Dissociation of F₂ in a stirred cleaning chamber: a two-state model

Premises

I follow fluorine nuclei, because neither dissociation nor recombination changes their number. A nucleus has two states, bound in F₂ or free as F. With n₂ and n₁ the densities of molecules and atoms, the bound nuclei have density b = 2n₂ and the free ones f = n₁. I define the dissociation degree as D = f/(b + f).

The gas is ideal, at temperature T, and uniform in a volume V. Pure F₂ enters at Q molecules per second, and the pump removes both species at the frequency r = 1/τ, where τ is the residence time.

Electrons of fixed density n_e split each molecule into two atoms at the frequency a = k_d n_e, where k_d is the dissociation rate coefficient. I count no nuclei in ions.

Each atom is lost to the wall at the frequency k_w, and every two atoms so lost return as one molecule. The wall stores no fluorine and carries no deposit that consumes it, so I describe the chamber once it is clean.

The two-state solution

The premises give the species balances

dn₂/dt = Q/V − a n₂ + ½ k_w n₁ − r n₂,
dn₁/dt = 2a n₂ − k_w n₁ − r n₁.  (1)

Counting nuclei removes the factors 2 and ½. With the source s = 2Q/V,

db/dt = s − (a + r) b + k_w f,
df/dt = a b − (k_w + r) f.  (2)

The loss matrix acting on (b, f) has the rows (a + r, −k_w) and (−a, k_w + r). I write λ = a + k_w + r. The trace is r + λ and the determinant is rλ, so the eigenvalues are r and λ. Inverting the matrix gives the steady state

b = s(k_w + r)/(rλ),  f = s a/(rλ).

The sum is b + f = sτ, and therefore

D = a/λ = k_d n_e/(k_d n_e + k_w + 1/τ).  (3)

The mole fraction of atoms follows as n₁/(n₁ + n₂) = 2D/(1 + D).

The total n = b + f obeys dn/dt = s − rn, while df/dt = an − λf. If I switch the electrons on at t = 0 in a steady flow of pure F₂ and keep τ fixed, n stays at sτ and

f(t)/n = D[1 − exp(−λt)].

The denominator of (3) is thus the rate at which the composition settles.

The same result from one nucleus

A nucleus enters bound. While it stays in the chamber, its probability P of being free at age t obeys dP/dt = a(1 − P) − k_w P, so

P(t) = [a/(a + k_w)] [1 − exp(−(a + k_w)t)].

Removal does not depend on the state, so in steady flow the ages have the distribution r exp(−rt). Averaging over it gives

∫₀^∞ r exp(−rt) P(t) dt = [a/(a + k_w)] (1 − r/λ) = a/λ,

which is (3) again. The term 1/τ accounts for the young nuclei that have not yet reached the balance a/(a + k_w) between electrons and wall.

Comparison with the general statement

For any diatomic feed X₂ in a well-stirred reactor, let atoms be made by electron impact alone and lost by wall recombination and pumping alone. The steady atom balance then reads

2k_d n_e n₂ = (k_w + 1/τ) n₁.

This fixes f/b = k_d n_e/(k_w + 1/τ), and with it (3). The two-state model therefore reproduces the general formula with no remainder. Since this argument does not use the molecule balance, τ in (3) is the residence time of the atoms. The coefficients may also depend on the composition, provided I insert their steady values; (3) is then an implicit equation for D.

Holding the pressure fixed is such a case. In my model the pressure is

p = k_B T(n₁ + n₂) = k_B T Qτ(1 + D)/V.

Let p₀ be the pressure without plasma and τ₀ = p₀V/(k_B T Q) the corresponding residence time. At fixed pumping speed τ = τ₀, and the pressure rises by the factor 1 + D. If a throttle holds p = p₀, then τ = τ₀/(1 + D), and (3) becomes

D² + BD − aτ₀ = 0,  B = 1 + (a + k_w)τ₀.

I call its positive root

D_p = ½[√(B² + 4aτ₀) − B].  (4)

Because the throttle shortens τ, D_p lies below the value at fixed pumping speed.

Numbers

I take a cylinder of radius 0.2 m and height 0.3 m, with volume V = 0.0377 m³ and wall area A = 0.628 m². The conditions are T = 400 K, p₀ = 10 Pa and Q = 10²⁰ s⁻¹, which give τ₀ = 0.683 s. I assume k_d = 10⁻¹⁵ m³/s and n_e = 2 × 10¹⁶ m⁻³, so a = 20 s⁻¹.

The alumina wall enters through an assumed probability γ that an atom recombines on impact; the results belong to this model wall. I take the atoms striking it to be Maxwellian at the volume density. Their flux is then n₁v̄/4, with mean speed v̄ = √(8k_B T/(πm)), and

k_w = (γv̄/4)(A/V).

For m = 19 amu, v̄ = 668 m/s. Three assumed values of γ give the following, with D and 1/λ evaluated at τ = τ₀:

γ | k_w (s⁻¹) | D | 1/λ (ms) | D_p
0.0001 | 0.278 | 0.920 | 46.0 | 0.869
0.001 | 2.78 | 0.825 | 41.2 | 0.787
0.01 | 27.8 | 0.406 | 20.3 | 0.401

Wall and pump remove atoms equally fast at γ = (4/v̄)V/(Aτ₀) = 5.27 × 10⁻⁴. In the first row the pump is the larger loss, and holding the pressure lowers the dissociation degree by 5.5 % of its value. In the last row the wall is the larger loss, and the reduction is 1.2 %.

The dissociation degree is plotted against γ for a = 20 s⁻¹ and τ₀ = 0.683 s, at fixed pumping speed from (3) and at fixed pressure from (4), together with the balance a/(a + k_w) between electrons and wall alone. To the left of the line k_w = 1/τ₀ the pump is the larger loss, so D levels off at 0.932 and D_p at 0.879, while the balance tends to 1. To the right the wall takes over, and the three curves draw together as they fall.

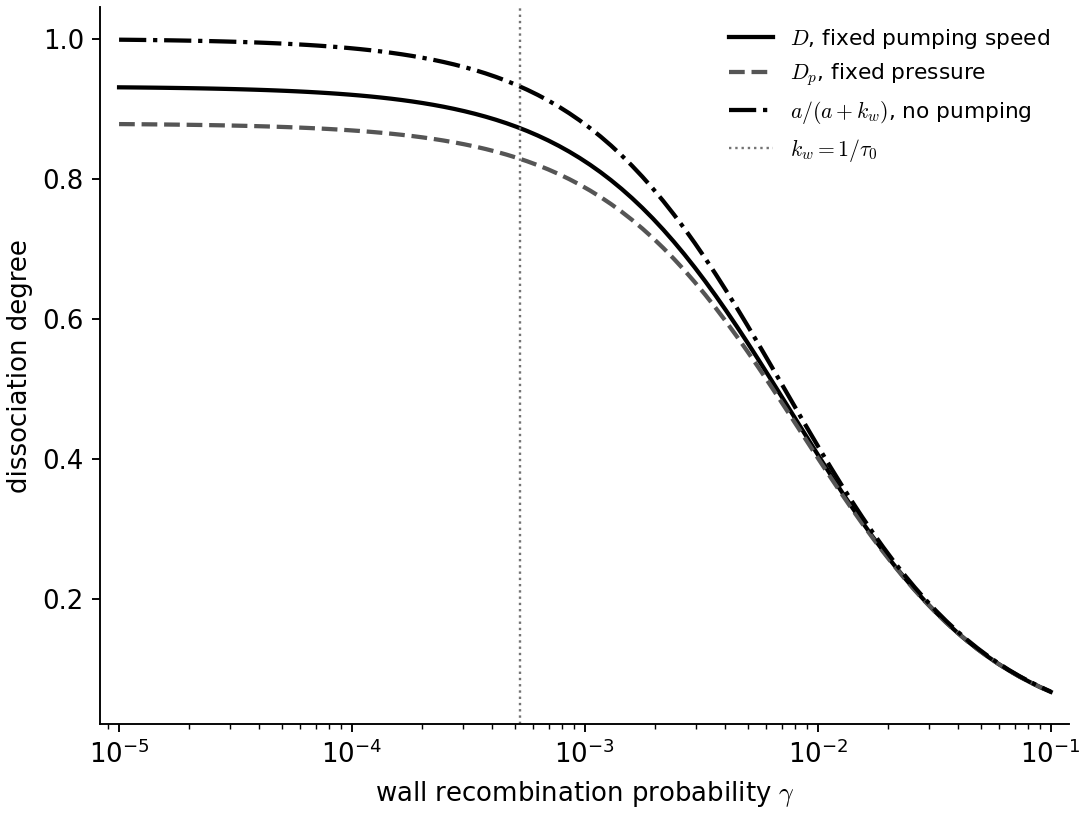

By (3), half the nuclei are free when n_e = (k_w + 1/τ)/k_d. At τ = τ₀ this takes 1.74 × 10¹⁵ m⁻³ for the first wall and 2.93 × 10¹⁶ m⁻³ for the last, a factor of 16.8 more.